APPENDIX. THE BIRGE–SPONER EXTRAPOLATION IN SEVEN PROBLEMS

Conventions

A diatomic molecule of reduced mass μ is treated in the Born–Oppenheimer approximation and without rotation, so that each electronic state has one potential curve and one ladder of vibrational levels v = 0, 1, 2, … Level energies are divided by hc and quoted as wavenumbers. Each curve is taken to have a single minimum and to rise, without a barrier, to a finite limit at large internuclear distance R. This dissociation limit is the energy of the two separated atoms at rest. The number of bound levels is taken to be finite, and the highest of them is called vmax.

The term value G(v) is measured from the minimum of the curve. The height of the limit above the minimum is Dₑ, its height above the level v = 0 is D₀, and its height above the level v is the binding energy ε(v):

D₀ = Dₑ − G(0),   ε(v) = Dₑ − G(v).   (1)

The spacing of two neighbouring levels is labelled by the mean of their quantum numbers:

ΔG(v + ½) = G(v + 1) − G(v).   (2)

The Birge–Sponer plot shows this spacing against the abscissa u = v + ½. Where two electronic states occur, a single prime marks the upper state and a double prime the ground state. The anharmonicity constant ωₑxₑ is treated as one symbol and is positive.

Problem 1. The sum of the spacings

Express D₀ through the spacings up to a bound level n, without assuming a shape for the curve. Interpret the result as an area in the Birge–Sponer plot.

Solution. Let S(n) be the sum of the first n spacings. By (2), each intermediate term value enters it once with each sign, so that

S(n) = ΔG(½) + ΔG(3/2) + … + ΔG(n − ½) = G(n) − G(0).

Adding ε(n) = Dₑ − G(n) and using (1) gives

D₀ = S(n) + ε(n).   (3)

Draw each spacing as a bar of unit width centred on its abscissa v + ½. The bar extends from u = v to u = v + 1, and its area equals the spacing. Hence S(n) is the area of the bars between u = 0 and u = n.

A bound level has ε(n) > 0, so S(n) is a lower bound on D₀, and the bound rises with each level added. For n = vmax the sum contains all the spacings and still falls short of D₀ by the binding energy of the last level. To obtain D₀ from (3), a law for the levels is needed that supplies ε(n).

Problem 2. The levels of the Morse oscillator

Take the potential energy

V(q) = hcDₑ[1 − exp(−aq)]²,   (4)

where q = R − Rₑ is the displacement from the minimum and a > 0. As part of the model, let q run over the whole real axis. Find the bound levels, the relation of Dₑ to the vibrational constants, and vmax.

Solution. Define a wavenumber ωₑxₑ, two dimensionless numbers λ and s, and a new variable z by

ωₑxₑ = ħ²a²/(2μhc),   λ = √(Dₑ/ωₑxₑ),   s = √(ε/ωₑxₑ),   z = 2λ exp(−aq).

Since d/dq = −az d/dz, the Schrödinger equation −(ħ²/2μ) d²ψ/dq² + Vψ = hc(Dₑ − ε)ψ becomes

z² d²ψ/dz² + z dψ/dz + (λz − z²/4 − s²)ψ = 0.   (5)

For z → 0, which is large R, the solutions behave as zˢ or z⁻ˢ. For z → ∞ they behave as exp(−z/2) or exp(z/2), times a power of z. Take the decaying form at each end and write ψ = zˢ exp(−z/2) w(z). Substitution in (5) gives Kummer's equation,

z d²w/dz² + (2s + 1 − z) dw/dz + (λ − s − ½)w = 0.

The solution that is regular at z = 0 grows as exp(z) times a power of z, and makes ψ diverge, unless its power series terminates. The series terminates when λ − s − ½ is a non-negative integer v. The function w is then a generalized Laguerre polynomial of degree v, and

s = λ − v − ½.

Because dq = −dz/(az), the norm of ψ is proportional to the integral of z²ˢ⁻¹ exp(−z) w² over positive z. This integral converges at z = 0 for s > 0 and diverges for s ≤ 0. We take λ > ½, so that at least one level is bound. With the abbreviation vD = λ − ½, which need not be an integer, the binding energies are

ε(v) = ωₑxₑ(vD − v)²,   v < vD.   (6)

Subtract this from Dₑ = ωₑxₑλ² and define ωₑ = 2λωₑxₑ. The result is

G(v) = ωₑ(v + ½) − ωₑxₑ(v + ½)².   (7)

The curvature of (4) at its minimum is K = 2hcDₑa², and the definitions above give ωₑ = √(K/μ)/(2πc). Thus ωₑ is the harmonic wavenumber of the well. Eliminating λ = ωₑ/(2ωₑxₑ) from Dₑ = ωₑxₑλ² gives

Dₑ = ωₑ²/(4ωₑxₑ).   (8)

The condition s > 0 makes vmax the largest integer that satisfies

vmax + ½ < ωₑ/(2ωₑxₑ).   (9)

Larger integers can be inserted in (7), but they belong to no normalizable state.

Problem 3. The linear plot and its area

Show that the Birge–Sponer plot of the Morse oscillator is a straight line. Find the area under the line, and compare it with the sum of all the spacings.

Solution. Inserting (7) in (2) gives ΔG(v + ½) = ωₑ − 2ωₑxₑ(v + 1). In terms of u = v + ½ this reads

ΔG(u) = (ωₑ − ωₑxₑ) − 2ωₑxₑu = 2ωₑxₑ(vD − u).   (10)

The slope is −2ωₑxₑ, the intercept at u = 0 is ωₑ − ωₑxₑ, and the line reaches zero at u = vD. If v is treated as a real variable in (7), the derivative is dG/dv = 2ωₑxₑ(vD − v), which is the same line. Its zero therefore marks the maximum of G(v), and by (6) this maximum equals Dₑ.

Between u = 0 and u = vD the line bounds a triangle of height ωₑ − ωₑxₑ and base vD = (ωₑ − ωₑxₑ)/(2ωₑxₑ). Its area is (ωₑ − ωₑxₑ)²/(4ωₑxₑ). Expand the square, and use (8) together with G(0) = ωₑ/2 − ωₑxₑ/4. The area turns out to be Dₑ − G(0):

D₀ = (ωₑ − ωₑxₑ)²/(4ωₑxₑ) = Dₑ − ωₑ/2 + ωₑxₑ/4.   (11)

If the triangle is begun at u = −½ instead, its height is ωₑ and its base is λ, and its area is Dₑ. The strip between u = −½ and u = 0 thus represents the zero-point term G(0).

The mean of a linear function over an interval is its value at the midpoint. Each bar of Problem 1 therefore has the same area as the strip under the line that it covers, and all the bars together account for the area from u = 0 to u = vmax. What remains is the triangle between vmax and vD:

D₀ − S(vmax) = ωₑxₑ(vD − vmax)².   (12)

This is ε(vmax), in agreement with (3) and (6). Since 0 < vD − vmax ≤ 1, the sum of all spacings lies below D₀ by at most ωₑxₑ.

Conversely, any set of spacings on a falling straight line defines two constants ωₑ and ωₑxₑ through (10). The linear Birge–Sponer extrapolation rests on two premises: the line continues through the levels that were not observed, and the dissociation limit is the maximum of G(v) continued to real v. These premises give (6), (9) and the value of D₀ as the area of the triangle. Equation (8) for Dₑ needs the further premise that G(0) has the value given by (7). The Morse oscillator satisfies all three.

Problem 4. The limit of an incomplete progression

Consider absorption from the ground-state level v″ = 0 to the levels v of an upper electronic state. From here on v, ωₑ, ωₑxₑ, vD, vmax, ε, S and ΔG refer to that upper state. Suppose that the Franck–Condon factors make a run of at least three consecutive bands observable, ending at v = n. Find the wavenumber νlim at which the progression converges, under the premises of the linear extrapolation. Then find the effect of an error in the vibrational numbering.

Solution. Let ν₀₀ be the wavenumber of the transition between the two levels with zero vibrational quantum number. The band origins lie at

ν(v) = ν₀₀ + G′(v) − G′(0).   (13)

The lower level is common to all the bands, so ν(v + 1) − ν(v) = ΔG(v + ½). Differences of neighbouring bands therefore give the Birge–Sponer plot of the upper state. Replacing G′(v) in (13) by Dₑ′ gives the convergence limit in two forms:

νlim = ν₀₀ + D₀′ = ν(n) + ε(n).   (14)

By (10), successive spacings decrease by 2ωₑxₑ, so three bands suffice to fix ωₑxₑ. Let Δ = ν(n) − ν(n − 1) be the last observed spacing, and let s now stand for its value at the last observed level, s = vD − n. The spacing Δ belongs to u = n − ½, and (10) gives Δ = ωₑxₑ(2s + 1). Solving for s and using (6) in (14), we obtain

s = (Δ − ωₑxₑ)/(2ωₑxₑ),   νlim = ν(n) + (Δ − ωₑxₑ)²/(4ωₑxₑ).   (15)

Now let every label v be raised by an integer k, as happens when the first observed band is counted k places too far from the origin. The plot moves to the right by k and keeps its slope. Hence ωₑxₑ is unchanged, vD becomes vD + k, and ωₑ becomes ωₑ + 2kωₑxₑ. The inferred D₀′, which is ωₑxₑvD² by (6), increases by

ωₑxₑ[(vD + k)² − vD²] = kωₑxₑ(2vD + k).

The right-hand sides of (15) contain the position of the last band, the last spacing and the slope, and none of these depends on the labels. The limit νlim is therefore unchanged, and by (14) the inferred ν₀₀ falls by the amount by which D₀′ rises.

Problem 5. The dissociation energy of the ground state

Let the ground-state curve end in two atoms in their lowest levels. Let the upper curve end in the same two atoms with a total electronic excitation E*, expressed as a wavenumber. Find D₀″.

Solution. Measure all energies from the level v″ = 0. The two unexcited atoms at rest lie at D₀″, so the limit of the upper curve lies at D₀″ + E*. The same limit is reached by exciting the molecule to v = 0 of the upper state, which takes ν₀₀, and dissociating it from there, which takes D₀′. Both paths join the same initial and final states, so D₀″ + E* = ν₀₀ + D₀′, or

D₀″ = ν₀₀ + D₀′ − E* = νlim − E*.   (16)

No law for the levels of the ground state has been used. Since (16) contains ν₀₀ and D₀′ through their sum, D₀″ is independent of the vibrational numbering. An error in νlim passes into D₀″ with the same sign and size, and an error in E* passes into it with the opposite sign. The states of the separating atoms must therefore be specified in addition to the band positions.

Finally, ε(n) > 0 in (14) gives a bound that needs no extrapolation:

D₀″ > ν(n) − E*.   (17)

Problem 6. A plot that bends downward

Keep the observed bands as they are, but let the levels from v = n − 2 upward follow a cubic law. With t = v − n and s from (15), write G′(v) − G′(n) = f(t), where

f(t) = ωₑxₑ(2st − t²) − y t(t + 1)(t + 2),   0 < y < sωₑxₑ.   (18)

Retain the premise that the limit is the maximum of the level function, here over t ≥ 0. Find the sign and size of the error made by the linear extrapolation.

Solution. The first term of (18) equals ωₑxₑs² − ωₑxₑ(s − t)², so it is the Morse law (6). The second term vanishes at t = −2, −1 and 0 and leaves the last three observed bands in place. Its contribution to the spacing f(t + 1) − f(t) is −3y(t + 1)(t + 2). The plot therefore bends below the straight line, and the first unobserved spacing is lowered by 6y.

The derivative of (18) is

df/dt = 2ωₑxₑ(s − t) − y(3t² + 6t + 2).

It is positive at t = 0, because y < sωₑxₑ, it is negative at t = s, and it decreases for all t ≥ 0. The maximum thus lies between 0 and s, at the positive root

t₁ = [√((ωₑxₑ + 3y)² + 6y(sωₑxₑ − y)) − (ωₑxₑ + 3y)]/(3y).   (19)

The binding energy of level n is now f(t₁), whereas the linear extrapolation gives ωₑxₑs². The excess of the linear value is

δ = ωₑxₑs² − f(t₁) = ωₑxₑ(s − t₁)² + y t₁(t₁ + 1)(t₁ + 2).   (20)

Both terms are positive. Moreover f(t₁) > f(s), since t₁ is the position of the maximum, and f(s) = ωₑxₑs² − ys(s + 1)(s + 2). Together these statements give

0 < δ < ys(s + 1)(s + 2).   (21)

For levels that obey (18), the linear extrapolation overestimates νlim, D₀′ and D₀″, each by δ. The upper bound on the error is a cubic polynomial in s, the distance in quantum number over which the line is extended.

Problem 7. A model of the B state of O₂

Consider a model of O₂ in which the upper state B dissociates into O(³P) + O(¹D) and the ground state into O(³P) + O(³P). Each atomic term is treated as a single level, and each atom has the mass 16 amu. The excitation of ¹D above ³P is assumed to be E* = 16000 cm⁻¹. The origins of the bands from v″ = 0 to the B state are assumed to lie as follows.

v = 4:   51560 cm⁻¹
v = 5:   52140 cm⁻¹
v = 6:   52696 cm⁻¹
v = 7:   53228 cm⁻¹
v = 8:   53736 cm⁻¹
v = 9:   54220 cm⁻¹
v = 10:   54680 cm⁻¹

These values and E* are parameters of the model, and all the results below are the model's, not measured properties of oxygen.

(a) Find ωₑxₑ, ωₑ and ν₀₀.
(b) Find Dₑ′, D₀′ and vmax by linear extrapolation, and compare D₀′ with the sum of all the spacings.
(c) Find the convergence limit and D₀″.
(d) Find how D₀″ changes if the bands are numbered one unit too high, if the atomic products are misassigned, or if the levels follow (18) with an assumed y = 0.1 cm⁻¹.

Solution. (a) Differences of neighbouring bands give six points of the Birge–Sponer plot.

u = 4½:   ΔG = 580 cm⁻¹
u = 5½:   ΔG = 556 cm⁻¹
u = 6½:   ΔG = 532 cm⁻¹
u = 7½:   ΔG = 508 cm⁻¹
u = 8½:   ΔG = 484 cm⁻¹
u = 9½:   ΔG = 460 cm⁻¹

Each spacing is smaller than the one before by 24 cm⁻¹. The points therefore lie on a straight line, and ωₑxₑ = 12.0 cm⁻¹. By (10) the first point has the value ωₑ − 10ωₑxₑ, which gives ωₑ = 700.0 cm⁻¹. From (7), G′(4) − G′(0) = 4ωₑ − 20ωₑxₑ = 2560 cm⁻¹. Subtracting this from ν(4), as (13) requires, gives ν₀₀ = 49000 cm⁻¹.

(b) Equations (8) and (11) give

Dₑ′ = 10208.3 cm⁻¹,   D₀′ = 9861.3 cm⁻¹.

Their difference is the zero-point term G′(0) = 347.0 cm⁻¹. With μ = 8 amu, the Morse curve (4) that has these levels has the range parameter a = √(2μhcωₑxₑ)/ħ = 23.9 nm⁻¹.

The ratio ωₑ/(2ωₑxₑ) is 29.17, so the line reaches zero at vD = 28.67. By (9), vmax = 28, and the B state of the model holds 29 bound levels. The sum of all its spacings is S(vmax) = 9856.0 cm⁻¹. This lies below D₀′ by 5.3 cm⁻¹, which is the binding energy (12) of the last level and is less than ωₑxₑ.

(c) The last listed band has n = 10 and Δ = 460 cm⁻¹. Equation (15) gives s = 18.67 and a binding energy ε(10) = 4181.3 cm⁻¹. Thus 42 percent of D₀′ comes from extending the line beyond the last band. The progression converges at

νlim = 58861.3 cm⁻¹,

which equals ν₀₀ + D₀′ from (a) and (b) and corresponds to a vacuum wavelength of 169.9 nm. At this limit one atom is in the ¹D term and the other is unexcited, so E* is subtracted once in (16):

D₀″ = νlim − E* = 42861 cm⁻¹.

In energy units hcD₀″ is 5.314 eV, or 512.7 kJ/mol. Without any extrapolation, (17) gives D₀″ > 38680 cm⁻¹.

(d) If the bands are labelled 5 to 11, the same steps give ωₑ = 724.0 cm⁻¹, D₀′ = 10561.3 cm⁻¹ and ν₀₀ = 48300 cm⁻¹. Here D₀′ has risen by 700 cm⁻¹ and ν₀₀ has fallen by the same amount, so D₀″ is unchanged.

If the limit of the B state were assigned to ³P + ³P, nothing would be subtracted from νlim, and D₀″ would come out too high by E*. If it were assigned to ¹D + ¹D, the subtraction of 2E* would make D₀″ too low by E*.

With the cubic law (18), all seven listed bands stay in place, and the first unobserved spacing drops from 436.0 to 435.4 cm⁻¹. Equation (19) gives t₁ = 15.34, so the maximum of the level function moves from v = 28.67 to v = 25.34. By (20), the linear extrapolation then overestimates the limit by δ = 567 cm⁻¹, which is below the bound of 759 cm⁻¹ from (21). The bent plot places the ³P + ¹D limit at 58294 cm⁻¹, and (16) gives the ground state of this version of the model D₀″ = 42294 cm⁻¹, or hcD₀″ = 5.244 eV.

The straight line (10) and the cubic law (18) are compared in the Birge–Sponer plot of the B state, with ωₑxₑ = 12.0 cm⁻¹ and y = 0.1 cm⁻¹. Both pass through the six spacings of the listed bands, but the line reaches zero at u = 28.7 and the bent curve already near u = 25.3. The area between them above ΔG = 0 is very nearly the overestimate δ = 567 cm⁻¹, of which the listed bands give no sign.

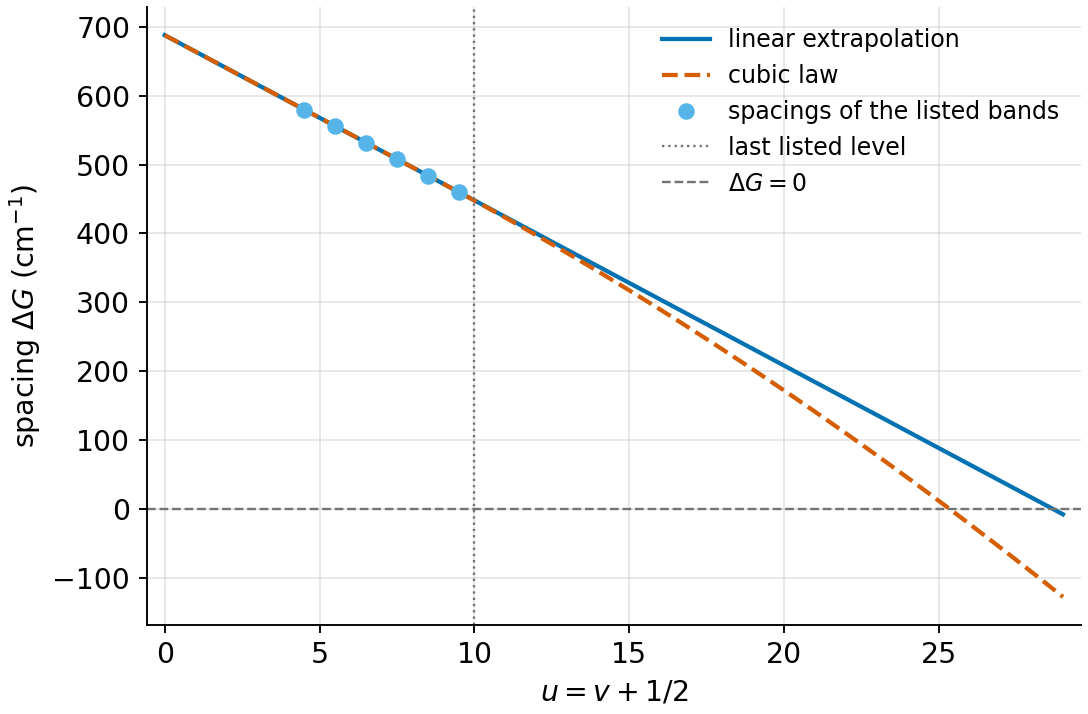

